Dear colleague,

For your collision $\mathrm{N^{7+}+Na(3s)\to N^{6+}}(n)+\mathrm{Na^+}$, the classical over-barrier model gives a capture radius, a cross section and the shell $n$ that receives the electron. I derive them twice: first from the shape of the potential energy in space, then from the separated equations of motion and their action integrals.

## The model and the result

I use Hartree atomic units, $\hbar=m_e=e=4\pi\varepsilon_0=1$, with lengths in $a_0$ and energies in $E_h$. The projectile is a bare nucleus of charge $q>1$. The target is one electron bound with ionisation energy $I$ to a point core of charge 1. When the nuclei are a distance $R$ apart, an electron at distance $r_1$ from the core and $r_2$ from the projectile has the potential energy

$$V=-\frac1{r_1}-\frac q{r_2}.\tag{1}$$

The electronic energy $E$ excludes the repulsion of the nuclei, which cancels in each comparison at fixed $R$. The projectile follows a straight line with impact parameter $b$, slowly enough that the electron's motion can be treated at fixed $R$. Tunnelling is left out.

Both routes will give

$$R_c=\frac{2\sqrt q+1}{I},\qquad \sigma=\bar P\,\pi R_c^2,\qquad n_c=q\sqrt{\frac{2\sqrt q+1}{2I\,(q+2\sqrt q)}}.\tag{2}$$

Here $R_c$ is the largest separation at which transfer is allowed, $\bar P\le1$ is the mean capture probability of the collisions that reach it, and $n_c$ is the final principal quantum number, treated as continuous.

## First route: the saddle and the shifted level

**The barrier.** Put the core at $z=0$ and the projectile at $z=R$. On the axis between them $V=-1/z-q/(R-z)$, and the derivative $1/z^2-q/(R-z)^2$ vanishes where $R-z=\sqrt q\,z$. The position and value of this stationary point are

$$z_s=\frac{R}{1+\sqrt q},\qquad V_s=-\frac{1+\sqrt q}{R}-\frac{\sqrt q\,(1+\sqrt q)}{R}=-\frac{(1+\sqrt q)^2}{R}.\tag{3}$$

It is a maximum along the axis, since the second derivative $-2/z^3-2q/(R-z)^3$ is negative. Leaving the axis at fixed $z$ lengthens both distances and raises $V$, so the point is a saddle.

Every path from one centre to the other crosses the plane $z=z_s$, on which $V\ge V_s$, while the axial path has $V\le V_s$ throughout. The classically allowed region $V\le E$ therefore joins the two centres if and only if $E\ge V_s$.

**The level.** In first-order perturbation theory the projectile shifts the target level by the mean of $-q/r_2$ over the undisturbed electron cloud. I take the s cloud to be spherical and to lie within a distance $R$ of its core. For a spherical shell of radius $r<R$, with $\mu$ the cosine of the polar angle,

$$\frac12\int_{-1}^{1}\frac{d\mu}{\sqrt{R^2+r^2-2Rr\mu}}=\frac1R .$$

Each shell of the cloud thus contributes in the same way, and the level is

$$E_T=-I-\frac qR.\tag{4}$$

**The radius.** Subtracting (3) from (4) gives

$$E_T-V_s=\frac{2\sqrt q+1}{R}-I .$$

As the ion approaches, the saddle falls faster than the level, and the difference turns positive inside $R_c=(2\sqrt q+1)/I$.

**The cross section.** A straight trajectory has closest approach $b$, so the passage opens for $b<R_c$. With a capture probability $P(b)$,

$$\sigma=2\pi\int_0^{R_c}P(b)\,b\,db=\bar P\,\pi R_c^2,$$

where $\bar P$ is the average of $P$ over the disc.

**The final shell.** A hydrogen-like shell $n$ of the projectile has the energy $-q^2/2n^2$. Its density, averaged over the states of the shell, is spherical by Unsöld's theorem. Taking this cloud also to lie within $R$ of its centre, the same integral gives the shift due to the core left behind:

$$E_P=-\frac{q^2}{2n^2}-\frac1R.\tag{5}$$

I assign the electron to the projectile with the energy it has when the passage closes again, at $R_c$ on the way out. Setting $E_P=E_T$ there yields

$$\frac{q^2}{2n_c^2}=I+\frac{q-1}{R_c}=I\,\frac{q+2\sqrt q}{2\sqrt q+1},\tag{6}$$

and solving for $n_c$ completes (2).

## Second route: separated motion and conserved actions

**Separation.** This route follows orbits and uses none of (3) to (6). Take the azimuth about the internuclear axis and the spheroidal coordinates

$$u=r_1+r_2-R\ge0,\qquad v=r_1-r_2+R,\qquad 0\le v\le2R .$$

The segment joining the nuclei is $u=0$, with the core at $v=0$ and the projectile at $v=2R$. Write $U=u(2R+u)$ and $W=v(2R-v)$, so that $U+W=4r_1r_2$.

The gradients of $r_1$ and $r_2$ are unit vectors. The law of cosines then gives $|\nabla u|^2=U/r_1r_2$ and $|\nabla v|^2=W/r_1r_2$, and the two gradients are orthogonal. The squared distance from the axis is $UW/4R^2$. With $L$ the conserved angular momentum about the axis, the energy is

$$E=\frac{Up_u^2+Wp_v^2}{2r_1r_2}+\frac{2R^2L^2}{UW}-\frac1{r_1}-\frac q{r_2}.$$

Multiply by $2r_1r_2=(U+W)/2$ and use $2r_2+2qr_1=2R+(q+1)u+(q-1)v$. The Hamilton–Jacobi equation splits into a part in $u$ and a part in $v$. I call the separation constant $2R\beta$:

$$Up_u^2+\frac{R^2L^2}{U}-(q+1)u-\frac{EU}{2}=2R\beta .$$

In partial fractions the two momenta are

$$p_u^2=\frac E2+\frac\beta u+\frac{q+1-\beta}{2R+u}-\frac{R^2L^2}{U^2},\tag{7}$$

$$p_v^2=\frac E2+\frac{1-\beta}{v}+\frac{q-\beta}{2R-v}-\frac{R^2L^2}{W^2}.\tag{8}$$

**Which orbits cross.** Transfer requires that no band with $p_v^2<0$ separate the two ends of the range of $v$. Put $\epsilon=-ER$. For $\epsilon\ge q+1$ we have $E/2+(q+1)/(2R+u)\le0$, so (7) implies $p_u^2\le2R\beta/U$, and real motion needs $\beta\ge0$.

Expression (8) decreases as $\beta$ or $L^2$ grows. The most favourable orbit is therefore the one with $\beta=L=0$, which runs along the segment $u=0$. With $y=v/2R$, its momentum obeys

$$2Rp_v^2=\frac1y+\frac{q}{1-y}-\epsilon=\frac{[1-(1+\sqrt q)\,y]^2}{y(1-y)}+(1+\sqrt q)^2-\epsilon.\tag{9}$$

If $\epsilon>(1+\sqrt q)^2$, which exceeds $q+1$, a forbidden band surrounds $y_0=1/(1+\sqrt q)$ for this orbit and hence for all others. If $\epsilon<(1+\sqrt q)^2$, the axial orbit has no turning point between the nuclei. Its two turning points merge at

$$\epsilon_c=(1+\sqrt q)^2.\tag{10}$$

**The energy from the actions.** By the adiabatic theorem, the actions $J=(2\pi)^{-1}\oint p\,dx$ of the separated motions are conserved when $R$ changes slowly compared with those motions and the orbit stays on one side of the band. I take $L=0$, as for an s electron, and ignore the rotation of the axis.

Consider an orbit around a centre of charge $Z$, with the other charge $Z'$ far away and $0\le\beta\le Z$. The replacement $v\to2R-v$ exchanges 1 and $q$ in (8), so one calculation covers both centres. For an orbit small compared with $R$, replace $2R+u$ and $2R-v$ by $2R$. With $\kappa^2=-E/2$ this gives

$$p_u^2=\frac\beta u-\kappa_u^2,\qquad \kappa_u^2=\kappa^2-\frac{Z+Z'-\beta}{2R},$$

$$p_v^2=\frac{Z-\beta}{v}-\kappa_v^2,\qquad \kappa_v^2=\kappa^2-\frac{Z'-\beta}{2R}.$$

Both actions have the same form, which the substitution $x=(c/k^2)\sin^2\theta$ evaluates:

$$\frac1\pi\int_0^{c/k^2}\sqrt{\frac cx-k^2}\;dx=\frac{c}{2k}.$$

Their sum $\nu=J_u+J_v$ is, to first order in $1/R$,

$$\nu=\frac{\beta}{2\kappa_u}+\frac{Z-\beta}{2\kappa_v}=\frac{Z}{2\kappa}+\frac{\beta(Z+Z'-\beta)+(Z-\beta)(Z'-\beta)}{8\kappa^3R}.$$

The last numerator equals $ZZ'$, so $\beta$ drops out. Solving for $E=-2\kappa^2$ to the same order gives

$$E=-\frac{Z^2}{2\nu^2}-\frac{Z'}{R}.\tag{11}$$

At infinite separation this is Bohr's formula, which identifies $\nu$ with the principal quantum number.

**Radius, cross section and shell.** On the target side $Z=1$ and $Z'=q$, and the initial energy fixes $\nu=1/\sqrt{2I}$. Then $\epsilon=IR+q$, which reaches the value (10) at $R_c=(2\sqrt q+1)/I$.

A uniform beam of flux $j$ enters the sphere of this radius at the rate

$$j\int_0^{\pi/2}2\pi R_c^2\cos\theta\,\sin\theta\,d\theta=j\pi R_c^2 .$$

If a fraction $\bar P$ of these ions leaves with the electron, the cross section is $\bar P\pi R_c^2$.

When the band reopens, an electron on the projectile side has $Z=q$, $Z'=1$ and a new action $\nu=n_c$, which it keeps as the ions part. For it (11) reads $\epsilon=q^2R/2n_c^2+1$. Equating this to (10) at $R_c$ gives

$$n_c^2=\frac{q^2R_c}{2\,(q+2\sqrt q)},$$

which is (2) again.

## What follows for your collision

The final quantum number can be rewritten as

$$n_c=\frac{q^{3/4}}{\sqrt I}\,\sqrt{\frac{1+1/(2\sqrt q)}{1+2/\sqrt q}}.$$

For large $q$ the second factor tends to 1, so $n_c\to q^{3/4}/\sqrt I$, while $\pi R_c^2$ approaches $4\pi q/I^2$.

I take $q=$ 7 and represent Na(3s) by a model atom with an assumed ionisation energy of 5 eV, or 0.184 $E_h$. The numbers below belong to that model. The capture radius is 34.2 $a_0$, or 1.81 nm, and $\pi R_c^2$ is 1.03 × 10⁻¹³ cm². The shell index is $n_c=$ 8.26, whereas the large-$q$ form gives 10.0.

For an integer shell, the energy released to the nuclear motion is $Q_n=q^2/2n^2-I$. If $Q_n>0$, the levels (4) and (5) cross at $R_n=(q-1)/Q_n$:

| $n$ | $Q_n$ (eV) | $R_n$ ($a_0$) |
|---|---|---|
| 7 | 8.61 | 19.0 |
| 8 | 5.42 | 30.1 |
| 9 | 3.23 | 50.5 |

Since $R_n$ grows with $n$ and equals $R_c$ at $n_c$, the crossings with an open passage are those with $n\le n_c$. The highest such shell is $n=8$. If you require resonance with it, the geometric area becomes $\pi R_8^2=$ 7.99 × 10⁻¹⁴ cm².

Compared with the saddle energy (3), the target level (4) lies higher only inside $R_c=$ 34.2 $a_0$, as the plot of both against $R$ shows for $q=$ 7 and $I=$ 5 eV. The projectile levels (5) with $n=7$ and $n=8$ cross the target level above the saddle, where the passage is open. The level $n=9$ crosses it at 50.5 $a_0$, below the saddle, where transfer would require tunnelling.

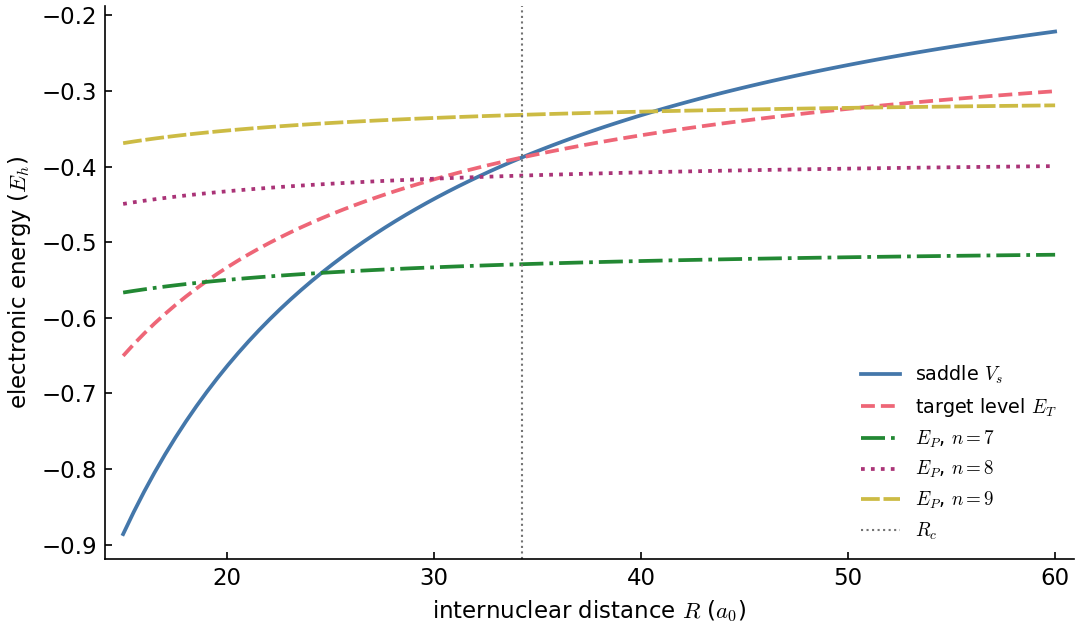

## What each route assumes

**Both routes** assume one active electron, two point charges, slow straight-line nuclear motion and no tunnelling. Both fix the final shell at the separation where the passage closes. Neither determines $\bar P$: the statement that $\sigma$ is of order $\pi R_c^2$ adds the premise that $\bar P$ is of order one.

**The first route** assumes undistorted spherical clouds lying within $R$ of their centres, and first-order level shifts down to $R_c$. It needs no separability. It also takes an energetically open passage as sufficient for transfer.

The separated motion shows what that last premise leaves out. Replacing 1 and $q$ by $1-\beta$ and $q-\beta$ in the middle member of (9), the band for $L=0$ and $0\le\beta<1$ closes at $\epsilon=(\sqrt{1-\beta}+\sqrt{q-\beta})^2$. With $\epsilon=IR+q$, for an orbit that has $\beta=1/2$ at that moment, the band closes at $R=$ 19.6 $a_0$, well inside $R_c$.

**The second route** needs no spherical cloud, but it relies on the pure Coulomb form (1), which makes the motion separable. It assumes $L=0$, a non-rotating axis and conserved actions up to the threshold. That conservation is a premise there, because $p_v$ in (9) vanishes linearly at $y_0$ and the period diverges. It also uses the first-order expansion (11) down to $R_c$.

The two routes thus keep the same $1/R$ shift, and their agreement does not test that truncation. For the axial orbit I can remove it. This orbit has $J_u=0$, and at threshold (9) gives, with $y=\sin^2\theta$,

$$J_v=\frac{\sqrt{2R}}{\pi}\int_0^{y_0}\frac{1-(1+\sqrt q)\,y}{\sqrt{y(1-y)}}\,dy=\frac{\sqrt{2R}}{\pi}\,G,\qquad G=q^{1/4}-(\sqrt q-1)\arctan q^{-1/4}.$$

Setting $J_v=1/\sqrt{2I}$ puts the opening at $R_{\rm ax}=\pi^2/(4IG^2)$. For your model collision this is 25.9 $a_0$, so keeping the whole action of the axial orbit multiplies the radius in (2) by 0.758 and the geometric area by 0.574.

With kind regards